## Localisation sum rule and gap bound for filled bands

### Statement and conventions

For an insulator of independent electrons, the real part of the optical conductivity obeys

$$\int_0^\infty \frac{\mathrm{Re}\,\sigma_{aa}(\omega)}{\omega}\,d\omega=\frac{\pi e^2 n}{\hbar}\,\xi_a^2 ,\qquad \xi_a^2\le\frac{\hbar^2}{2mE_g}. \tag{1}$$

Here $a$ is a Cartesian direction, $n$ the electron density, $\xi_a^2$ the quantum metric of the occupied bands per electron, and $E_g$ the minimum direct gap. SI units are used. The electron has charge $-e$ with $e>0$ and mass $m$. Fourier transforms are $E(\omega)=\int E(t)e^{i\omega t}dt$, and $j(\omega)=\sigma_{aa}(\omega)E(\omega)$ relates the uniform current density along $a$ to the uniform field along $a$.

The electrons move in a fixed, local, lattice-periodic potential $U(\mathbf r)$. The cell-periodic parts $|u_{s\mathbf k}\rangle$ of the Bloch states are orthonormal eigenstates of

$$H_{\mathbf k}=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m}+U(\mathbf r),\qquad H_{\mathbf k}|u_{s\mathbf k}\rangle=\varepsilon_{s\mathbf k}|u_{s\mathbf k}\rangle .$$

Bands are counted separately for each spin. At every $\mathbf k$ the lowest $N_v$ bands are filled (index $v$) and the others are empty (index $c$), at zero temperature. With $\int_{\mathbf k}\equiv\int_{\rm BZ}d^3k/(2\pi)^3$, the density is $n=N_v\int_{\mathbf k}1$. The transition frequencies $\omega_{cv}=(\varepsilon_{c\mathbf k}-\varepsilon_{v\mathbf k})/\hbar$ satisfy $\hbar\omega_{cv}\ge E_g>0$ for all $\mathbf k$.

Let $P_{\mathbf k}=\sum_v|u_{v\mathbf k}\rangle\langle u_{v\mathbf k}|$ and $Q_{\mathbf k}=1-P_{\mathbf k}$. Because the direct gap is open, $P_{\mathbf k}$ is a smooth function of $\mathbf k$, even where filled bands cross each other. With $\partial_a=\partial/\partial k_a$, the metric and its average per electron are

$$g_{aa}(\mathbf k)=\tfrac12\mathrm{Tr}\big[(\partial_aP_{\mathbf k})^2\big],\qquad \xi_a^2=\frac1n\int_{\mathbf k}g_{aa}(\mathbf k). \tag{2}$$

A derivative with respect to $k_a$ carries a length, so $\xi_a^2$ is a squared length.

A uniform field enters through a vector potential $A(t)$ along $a$, with $E=-dA/dt$. It replaces $\mathbf k$ by $\mathbf k+eA\,\hat{\mathbf a}/\hbar$ in $H_{\mathbf k}$.

### First derivation: current response and interband matrix elements

**Matrix elements and the metric.** Define the velocity operator $\mathcal V_a=\hbar^{-1}\partial_aH_{\mathbf k}=(p_a+\hbar k_a)/m$. Since $[H_{\mathbf k},P_{\mathbf k}]=0$, differentiation gives

$$[\partial_aH_{\mathbf k},P_{\mathbf k}]+[H_{\mathbf k},\partial_aP_{\mathbf k}]=0 .$$

The element between an empty and a filled state is

$$\langle u_c|\mathcal V_a|u_v\rangle=-\omega_{cv}D_{cv},\qquad D_{cv}=\langle u_c|\partial_aP_{\mathbf k}|u_v\rangle. \tag{3}$$

Differentiating $P^2=P$ gives $(\partial_aP)P+P(\partial_aP)=\partial_aP$. Multiplication by $P$ on both sides shows $P(\partial_aP)P=0$, and multiplication by $Q$ on both sides shows $Q(\partial_aP)Q=0$. The trace in (2) therefore contains each filled–empty pair twice, and

$$g_{aa}(\mathbf k)=\sum_{cv}|D_{cv}|^2. \tag{4}$$

**The f-sum rule for the bands.** The total velocity of the filled states at $\mathbf k$ is $\mathrm{Tr}(P_{\mathbf k}\mathcal V_a)$. It is smooth and periodic in the reciprocal lattice, so its derivative integrates to zero over the Brillouin zone. Since $\partial_a\mathcal V_a=\hbar/m$,

$$0=\int_{\mathbf k}\partial_a\mathrm{Tr}(P_{\mathbf k}\mathcal V_a)=\frac{\hbar n}{m}+\int_{\mathbf k}\mathrm{Tr}\big[(\partial_aP_{\mathbf k})\mathcal V_a\big].$$

By (3), the last trace is $2\,\mathrm{Re}\sum_{cv}D_{cv}\langle u_v|\mathcal V_a|u_c\rangle=-2\sum_{cv}|\langle u_c|\mathcal V_a|u_v\rangle|^2/\omega_{cv}$. Hence

$$\frac nm=\frac2\hbar\int_{\mathbf k}\sum_{cv}\frac{|\langle u_c|\mathcal V_a|u_v\rangle|^2}{\omega_{cv}} . \tag{5}$$

**Linear response.** The vector potential changes the Hamiltonian to

$$H_{\mathbf k}+eA\mathcal V_a+\frac{e^2A^2}{2m},$$

and the velocity operator to $\mathcal V_a+eA/m$. Take $A(t)=A_\omega e^{-i\omega t}$ with $\omega\to\omega+i0^+$, which switches the field on from the distant past. Let $f_s$ be 1 for filled and 0 for empty bands. The equation $i\hbar\dot\rho=[H,\rho]$ gives, to first order,

$$\delta\rho_{rs}=\frac{(f_s-f_r)\,eA_\omega\langle u_r|\mathcal V_a|u_s\rangle}{\hbar\omega+\varepsilon_s-\varepsilon_r}.$$

The current density is $-e\int_{\mathbf k}\mathrm{Tr}(\delta\rho\,\mathcal V_a)-ne^2A_\omega/m$. Pairs with equal occupation drop out. For each filled–empty pair the two orderings combine as

$$\frac1{\omega-\omega_{cv}}-\frac1{\omega+\omega_{cv}}=\frac{2\omega_{cv}}{\omega^2-\omega_{cv}^2}.$$

With $A_\omega=E_\omega/(i\omega)$ the conductivity is

$$\sigma_{aa}(\omega)=\frac{ie^2}{\omega}\left[\frac nm-\frac2\hbar\int_{\mathbf k}\sum_{cv}\frac{|\langle u_c|\mathcal V_a|u_v\rangle|^2\,\omega_{cv}}{\omega_{cv}^2-\omega^2}\right].$$

Insertion of (5) removes the pole at $\omega=0$:

$$\sigma_{aa}(\omega)=-\frac{2ie^2\omega}{\hbar}\int_{\mathbf k}\sum_{cv}\frac{|\langle u_c|\mathcal V_a|u_v\rangle|^2}{\omega_{cv}(\omega_{cv}^2-\omega^2)} . \tag{6}$$

For $\omega>0$, the infinitesimal shift gives the denominator $1/(\omega_{cv}^2-\omega^2)$ an imaginary part $\pi\,\delta(\omega-\omega_{cv})/(2\omega_{cv})$. Therefore

$$\mathrm{Re}\,\sigma_{aa}(\omega)=\frac{\pi e^2}{\hbar}\int_{\mathbf k}\sum_{cv}\frac{|\langle u_c|\mathcal V_a|u_v\rangle|^2}{\omega_{cv}}\,\delta(\omega-\omega_{cv})
=\frac{\pi e^2}{\hbar}\int_{\mathbf k}\sum_{cv}\omega_{cv}|D_{cv}|^2\,\delta(\omega-\omega_{cv}). \tag{7}$$

**The two moments.** Division of the second form by $\omega$ and integration give, with (4) and (2),

$$\int_0^\infty\frac{\mathrm{Re}\,\sigma_{aa}}{\omega}d\omega=\frac{\pi e^2}{\hbar}\int_{\mathbf k}\sum_{cv}|D_{cv}|^2=\frac{\pi e^2n}{\hbar}\xi_a^2 .$$

Integration of the first form, with (5), gives

$$\int_0^\infty\mathrm{Re}\,\sigma_{aa}\,d\omega=\frac{\pi ne^2}{2m}. \tag{8}$$

**The bound.** By (7), $\mathrm{Re}\,\sigma_{aa}$ is nonnegative and vanishes for $0<\hbar\omega<E_g$. On its support $1/\omega\le\hbar/E_g$, so

$$\frac{\pi e^2n}{\hbar}\xi_a^2\le\frac{\hbar}{E_g}\,\frac{\pi ne^2}{2m}\quad\Longrightarrow\quad \xi_a^2\le\frac{\hbar^2}{2mE_g}.$$

Equality requires all the weight of $\mathrm{Re}\,\sigma_{aa}$ to lie at $\hbar\omega=E_g$.

### Second derivation: a sudden kick and a count of promoted electrons

This route evaluates no interband matrix element. It compares the energy and the number of electrons that a short field pulse transfers to the empty bands.

**Weak pulses of arbitrary shape.** A pulse of finite duration starts with $A=0$ and ends with a constant $A$, so it carries each $\mathbf k$ to $\mathbf k'=\mathbf k+\kappa\hat{\mathbf a}$, where

$$\kappa=-\frac e\hbar\int E(t)\,dt .$$

After the pulse, an electron counts as promoted to the extent that its state lies in the range of $Q_{\mathbf k'}$. The amplitude $C_{cv}$ for promotion from $v$ to $c$ vanishes without a field, and to first order it is a linear functional of $E(t)$. If the pulse is delayed by $\tau$, the electron spends a time $\tau$ longer with energy $\varepsilon_v$ and a time $\tau$ shorter with energy $\varepsilon_c$. Apart from the common free phase at the final time, the amplitude is multiplied by $e^{i\omega_{cv}\tau}$. A linear functional with this property has the kernel $M_{cv}e^{i\omega_{cv}t}$, so

$$C_{cv}=M_{cv}(\mathbf k)\,E(\omega_{cv}).$$

The number of promoted electrons per volume is then, to second order in the field,

$$\mathcal N=\int_0^\infty F(\omega)|E(\omega)|^2d\omega,\qquad F(\omega)=\int_{\mathbf k}\sum_{cv}|M_{cv}|^2\delta(\omega-\omega_{cv}). \tag{9}$$

**Energy of the promoted electrons.** Let $\rho'$ be the projector on the electron states at $\mathbf k'$ after the pulse. Its block from filled to empty states is $C$ to first order. The condition $\rho'^2=\rho'$ fixes the diagonal blocks to second order: $Q\rho'Q=CC^\dagger$ and $P\rho'P=P-C^\dagger C$. Relative to filled bands at $\mathbf k'$, the energy is therefore raised by $\sum_{cv}\hbar\omega_{cv}|C_{cv}|^2$. The energy of completely filled bands, integrated over the zone, is unchanged by the shift $\mathbf k\to\mathbf k'$. The absorbed energy per volume is

$$\mathcal W=\int_0^\infty\hbar\omega\,F(\omega)|E(\omega)|^2d\omega .$$

The same energy is the work of the field on the current. Parseval's theorem, with a real $E(t)$, gives

$$\mathcal W=\int j(t)E(t)\,dt=\frac1\pi\int_0^\infty\mathrm{Re}\,\sigma_{aa}(\omega)|E(\omega)|^2d\omega. \tag{10}$$

The two expressions agree for every pulse spectrum, hence

$$\mathrm{Re}\,\sigma_{aa}(\omega)=\pi\hbar\omega F(\omega). \tag{11}$$

**The kick.** Now let $E(t)=\mathcal E\,\delta(t)$, the limit of zero duration at fixed area $\mathcal E$. Then $E(\omega)=\mathcal E$ at all frequencies and $\kappa=-e\mathcal E/\hbar$. The cell-periodic states have no time to change, so $\rho'=P_{\mathbf k}$ while the Hamiltonian has become $H_{\mathbf k'}$. The number of promoted electrons per volume is

$$\mathcal N(\kappa)=\int_{\mathbf k}\mathrm{Tr}(Q_{\mathbf k'}P_{\mathbf k})=\int_{\mathbf k}\tfrac12\mathrm{Tr}\big[(P_{\mathbf k'}-P_{\mathbf k})^2\big]. \tag{12}$$

The second form follows because both projectors have trace $N_v$. For small $\kappa$, $P_{\mathbf k'}-P_{\mathbf k}=\kappa\,\partial_aP_{\mathbf k}+O(\kappa^2)$, and (2) gives

$$\lim_{\kappa\to0}\frac{\mathcal N(\kappa)}{\kappa^2}=n\xi_a^2 .$$

Equation (9) with the flat spectrum gives the same second-order number as $\mathcal E^2\int_0^\infty F\,d\omega$. With $\kappa^2=e^2\mathcal E^2/\hbar^2$,

$$\int_0^\infty F(\omega)\,d\omega=\frac{e^2n}{\hbar^2}\xi_a^2 .$$

Multiplication by $\pi\hbar$ and use of (11) yield the sum rule in (1).

**Energy of the kick.** The Hamiltonian after the kick is

$$H_{\mathbf k'}=H_{\mathbf k}+\kappa\,\partial_aH_{\mathbf k}+\frac{\hbar^2\kappa^2}{2m}.$$

In the unchanged states the linear term has the expectation value $\kappa\,\partial_a\sum_v\varepsilon_{v\mathbf k}$, which integrates to zero over the zone because the sum is smooth and periodic. For every $\kappa$, therefore,

$$\mathcal W(\kappa)=\frac{n\hbar^2\kappa^2}{2m}. \tag{13}$$

With the flat spectrum in (10), this is $\pi^{-1}\mathcal E^2\int_0^\infty\mathrm{Re}\,\sigma_{aa}d\omega=ne^2\mathcal E^2/(2m)$, which is the f-sum rule (8).

**The bound from counting.** At fixed $\mathbf k'$, let $\varepsilon_c^{\min}$ be the lowest empty and $\varepsilon_v^{\max}$ the highest filled energy. The energy gained there relative to filled bands is

$$\mathrm{Tr}\big[H_{\mathbf k'}(\rho'-P_{\mathbf k'})\big]\ge\varepsilon_c^{\min}\,\mathrm{Tr}(Q_{\mathbf k'}\rho')-\varepsilon_v^{\max}\big[N_v-\mathrm{Tr}(P_{\mathbf k'}\rho')\big].$$

The square bracket equals $\mathrm{Tr}(Q_{\mathbf k'}\rho')$, since $\mathrm{Tr}\rho'=N_v$. The right side is thus at least $E_g\mathrm{Tr}(Q_{\mathbf k'}\rho')$. The kick leaves each lattice-periodic state attached to one $\mathbf k'$, which is why the direct gap enters. Integration over the zone gives $\mathcal W(\kappa)\ge E_g\mathcal N(\kappa)$, and with (13)

$$\frac{\mathcal N(\kappa)}n\le\frac{\hbar^2\kappa^2}{2mE_g}. \tag{14}$$

Division by $\kappa^2$ and the limit $\kappa\to0$ reproduce $\xi_a^2\le\hbar^2/(2mE_g)$. Inequality (14) also limits the promoted fraction for a kick of finite strength.

### Evaluation for a model crystal and for MgO

**A one-dimensional crystal.** Both derivations use a single field direction and hold in one dimension with $n$ as a density per length. Take the potential $U(x)=u\,(\hbar^2G^2/2m)\cos Gx$ with an assumed strength $u=1$, and fill the lowest band for both spins. With $q=k/G$ and energies in units of $\hbar^2G^2/2m$, the plane-wave matrix has diagonal elements $(q+j)^2$ and elements $u/2$ between neighbouring integers $j$. It is truncated to $j=-4,\dots,4$, and zone averages use eight equally spaced values of $q$.

In these units (5) states that the zone average of $\sum_c|\langle u_c|\partial_qH|u_v\rangle|^2/(\varepsilon_c-\varepsilon_v)$ is 1. The matrix gives 1.0000. For this one-dimensional Schrödinger equation, Floquet theory makes the first band rise and the second band fall from the zone centre to the zone edge. The minimum direct gap therefore lies at $q=1/2$, where its value is 0.9425. The localisation length and its bound are

$$G^2\xi^2=0.9301,\qquad \frac{\hbar^2G^2}{2mE_g}=1.061.$$

The metric reaches a fraction 0.877 of its bound in this model.

The metric stays below its bound while both fall as the potential becomes stronger. The curves show $G^2\xi^2$ and $\hbar^2G^2/(2mE_g)$ against $u$, with the lowest band filled for both spins and the same truncation and zone sampling as above.

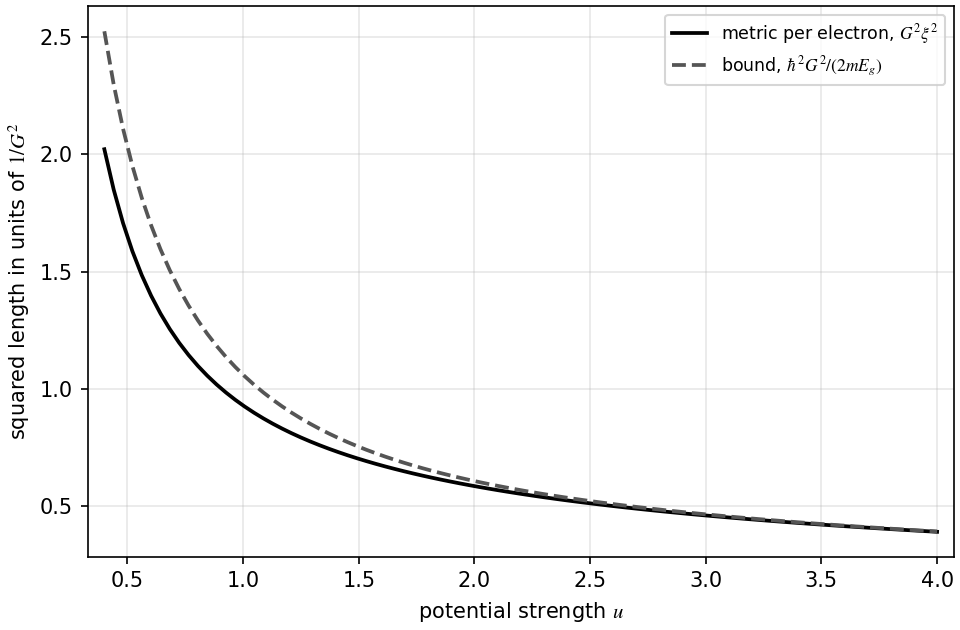

**MgO.** The compiled gap is 7.83 eV, with both band edges at $\Gamma$ (Miglio 2020). At any $\mathbf k$ the direct gap is at least the distance between the highest filled and the lowest empty energy of the whole zone. That distance is attained at $\Gamma$, so it is also the minimum direct gap. If the measured value is taken as $E_g$ of independent electrons in a local potential, then

$$\xi_a^2\le0.487\ \text{Å}^2,\qquad \xi_a\le0.698\ \text{Å}.$$

The sum over the three Cartesian directions obeys $\sum_a\xi_a^2\le1.46$ Å$^2$. These are averages over all electrons, with the core levels counted as filled bands and their density included in $n$.

The bound can also be read as a statement about the spectrum. Let $\bar E$ be the mean of $\hbar\omega$ with the weight $\mathrm{Re}\,\sigma_{aa}/\omega$. The ratio of (8) to the sum rule in (1) gives

$$\bar E=\frac{\hbar^2}{2m\xi_a^2}\ge E_g .$$

A smaller localisation length thus means a larger mean absorption energy.

### What each route assumes

**Common premises.** Both routes take independent electrons at zero temperature, fixed nuclei, a fixed periodic potential, and the same number of filled bands at every $\mathbf k$. The direct gap must be open throughout the zone, so that $P_{\mathbf k}$ is differentiable. The conductivity is the response to the uniform total field that acts on these electrons.

**First route.** It assumes linear response to a field that is switched on slowly from the distant past. It needs the complete set of empty bands, because (5) and (7) sum over all of them. The bound then follows from the positivity of the spectrum, its threshold at $E_g$, and its two moments.

**Second route.** The sum rule assumes that the promotion amplitude is linear in a weak pulse, that the work of the field equals the absorbed energy, and that the pulse may be made arbitrarily short. The bound on the metric requires less. It uses the overlap of occupied spaces at neighbouring $\mathbf k$, the energy (13), and the gap at fixed $\mathbf k'$, without a conductivity.

**Role of the local potential.** Locality makes $\partial_a^2H_{\mathbf k}=\hbar^2/m$, which fixes the right sides of (8) and (13). Suppose instead that $H_{\mathbf k}$ is another smooth function of $\mathbf k$ and that the field still enters through $\mathbf k\to\mathbf k+eA\hat{\mathbf a}/\hbar$. Then $n/m$ is replaced by

$$\frac1{\hbar^2}\int_{\mathbf k}\mathrm{Tr}\big(P_{\mathbf k}\,\partial_a^2H_{\mathbf k}\big)$$

both in (5) and in the field-induced part of the current. The cancellation that leads to (6) remains, and so does the sum rule for $\mathrm{Re}\,\sigma_{aa}/\omega$. The bound changes, with this integral divided by $n$ in place of $1/m$.